## Floating-gate interference ratio

**Result.** Two identical floating-gate cells are diagonal neighbours, on adjacent word lines and adjacent bit lines. If programming the aggressor $a$ raises its threshold by $\Delta V_a$, the threshold of the victim $v$ rises by

$$\Delta V_v=\frac{C_x}{C_{tot}}\,\Delta V_a,\qquad C_{tot}=C_{cg}+C_b+C_x .$$

Here $C_x$ joins the two floating gates, $C_{cg}$ joins each floating gate to its own control gate, and $C_b$ joins it to all other conductors, which are grounded. To first order in $C_x$, $C_{tot}$ may be replaced by $C_{cg}+C_b$.

**Premises.** The capacitances are constant. A cell reaches threshold when its floating gate reaches a fixed potential $\varphi_t$. While one cell is read, the other control gate is held at a fixed pass voltage $U_p$. The victim's charge $Q_v$ does not change.

### Proof

With control-gate voltages $U$ and floating-gate potentials $\varphi$, charge balance gives

$$C_{tot}\varphi_v=Q_v+C_{cg}U_v+C_x\varphi_a,\qquad C_{tot}\varphi_a=Q_a+C_{cg}U_a+C_x\varphi_v .$$

*Reading the aggressor.* Here $\varphi_a=\varphi_t$ and $U_v=U_p$, so the first equation fixes $\varphi_v$ independently of $Q_a$. The second then gives $\Delta V_a=-\Delta Q_a/C_{cg}$.

*Reading the victim.* Here $\varphi_v=\varphi_t$ and $U_a=U_p$, so

$$\Delta\varphi_a=\frac{\Delta Q_a}{C_{tot}}=-\frac{C_{cg}}{C_{tot}}\Delta V_a .$$

The first equation requires $C_{cg}\Delta V_v+C_x\Delta\varphi_a=0$. Substituting $\Delta\varphi_a$ cancels the factor $C_{cg}$ and gives the result. ∎

### Question

A model array has a feature size of 40 nm and assumed ratios $C_{cg}/C_b=$ 1.5 and $C_x/C_b=$ 0.03. The aggressor's threshold is raised by 4 V. How does $\Delta V_v$ respond to each change below, made alone?

1. $C_x$ is halved, with $C_{cg}$ and $C_b$ held.
2. $C_{cg}/C_b$ is raised to 1.8 in both cells, with $C_b$ and $C_x$ held.
3. $\Delta V_a$ is reduced to 3 V.
4. Every length, including the dielectric thicknesses, is scaled down so that the feature size becomes 30 nm, at unchanged permittivities and $\Delta V_a$.

### Reasoning

1. **Falls, but not quite to half.** The numerator halves, while $C_{tot}$ also decreases.
2. **Falls, by a smaller factor than $C_{cg}$ grows.** The factor $C_{cg}$ has cancelled, so $C_{cg}$ acts through $C_{tot}$, of which it is one part.
3. **Falls in proportion.** The ratio $C_x/C_{tot}$ is unchanged.
4. **Stays the same.** At fixed potentials, scaling lengths by $s$ scales fields by $1/s$ and areas by $s^2$. Charges, and hence all capacitances, scale by $s$, which cancels in the ratio.

### Calculation

The reference shift is

$$\Delta V_v=\frac{C_x/C_b}{C_{cg}/C_b+1+C_x/C_b}\,\Delta V_a,$$

which equals 47.4 mV. The same formula with each changed input gives:

| Change | $\Delta V_v$ (mV) | Relative change (%) |
|---|---:|---:|
| 1. $C_x$ halved | 23.9 | -49.7 |
| 2. $C_{cg}$ raised | 42.4 | -10.6 |
| 3. $\Delta V_a$ reduced | 35.6 | -25.0 |
| 4. All lengths scaled | 47.4 | 0 |

The signs and sizes agree with the reasoning. These values belong to the model with the assumed capacitance ratios.

The victim's shift falls gradually as $C_{cg}/C_b$ grows, and throughout the range halving $C_x$ lowers it more than reducing $\Delta V_a$ to 3 V does. The curves show $\Delta V_v$ with $C_b$ held fixed, for the reference values $C_x/C_b=$ 0.03 and $\Delta V_a=$ 4 V and for each of these two changes made alone. The vertical lines mark $C_{cg}/C_b=$ 1.5 and 1.8, so change 2 is the step between them along the reference curve.

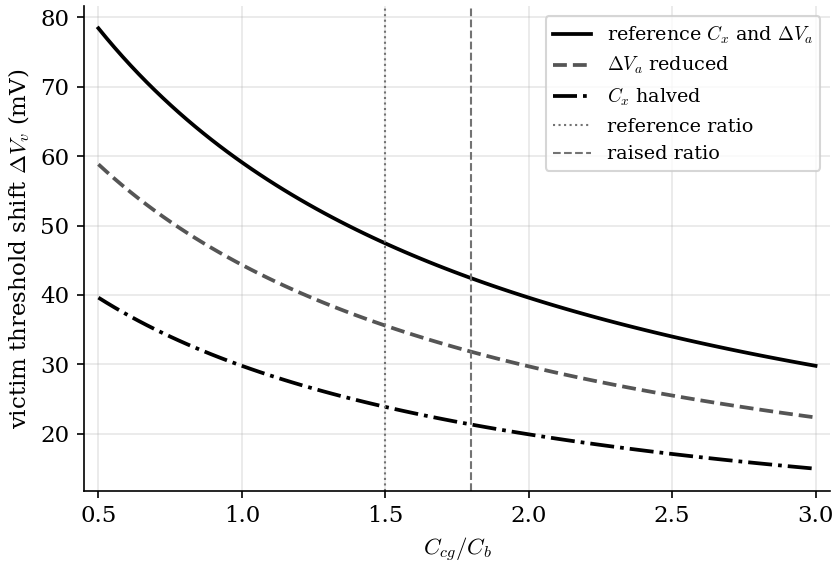

